# Match three error curves to three ways of sampling vibrations

A model quantity $O$ depends on two independent harmonic vibrations with the same frequency $\omega$ ($\hbar=1$). Instead of averaging $O$ over the thermal motion, we freeze each coordinate at plus or minus its thermal width $\sigma$. The label $(+,-)$ means $x_1=+\sigma$, $x_2=-\sigma$. A reversed pair averages two geometries with all signs opposite.

**Task.** Cover the legend in (b) and ignore the colours. Using the paths in (a), decide which curve belongs to $(+,-)$, which to $(-,-)$ and which to a reversed pair. Then order the three methods by where each is best, from cold to hot.

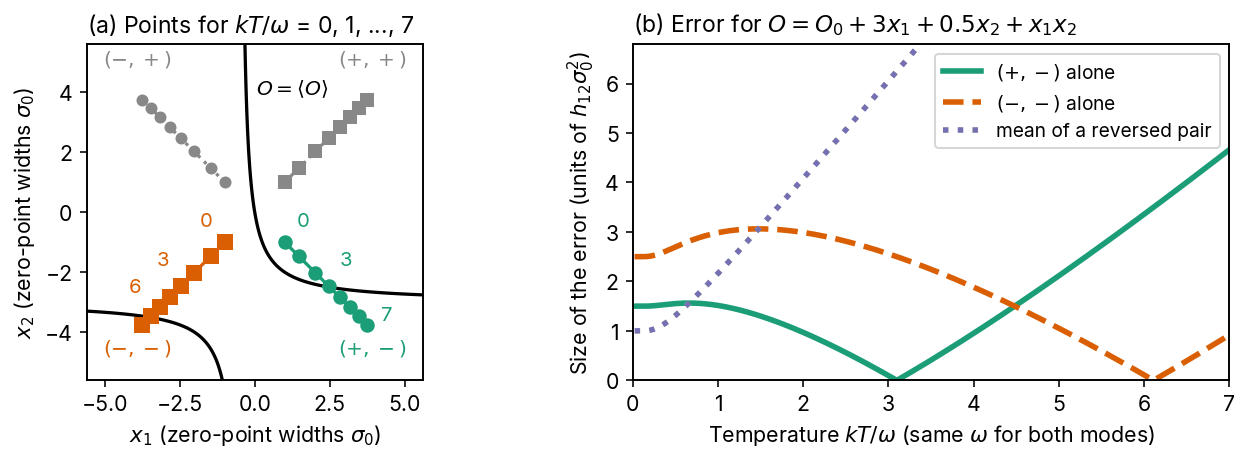

**Reasoning.** On the black curve in (a), one frozen geometry gives the exact average. A path crossing it must produce a zero in (b). The numbers beside the points give the temperature: the $(+,-)$ path crosses first, the $(-,-)$ path much later. That names the two curves that touch zero. The one that only rises is the pair.

Now follow the lowest curve in (b) from left to right. The order is pair, $(+,-)$, $(-,-)$, and the two handovers are the crossings along that lower edge.

Why does the pair lose its lead? Reversal cancels the linear terms, which grow as $\sigma$, but keeps the product $x_1x_2$, whose size grows as $\sigma^2$. In the cold, the linear terms dominate and removing them pays. With warming, the product catches up, and a single geometry can set one error against the other. For $(+,-)$, with $\sigma$ in zero-point widths, the balance is

$$3\sigma-0.5\sigma-\sigma^2=0,\qquad \sigma=2.5.$$

Check this against the crossing in (a). At that same temperature, read the pair's error in (b). Since $(+,-)$ contributes nothing, its partner $(-,+)$ must be wrong by twice your reading: adding a second calculation spoils an exact result.

The balance depends on the slopes 3 and 0.5, so another quantity would have other handovers.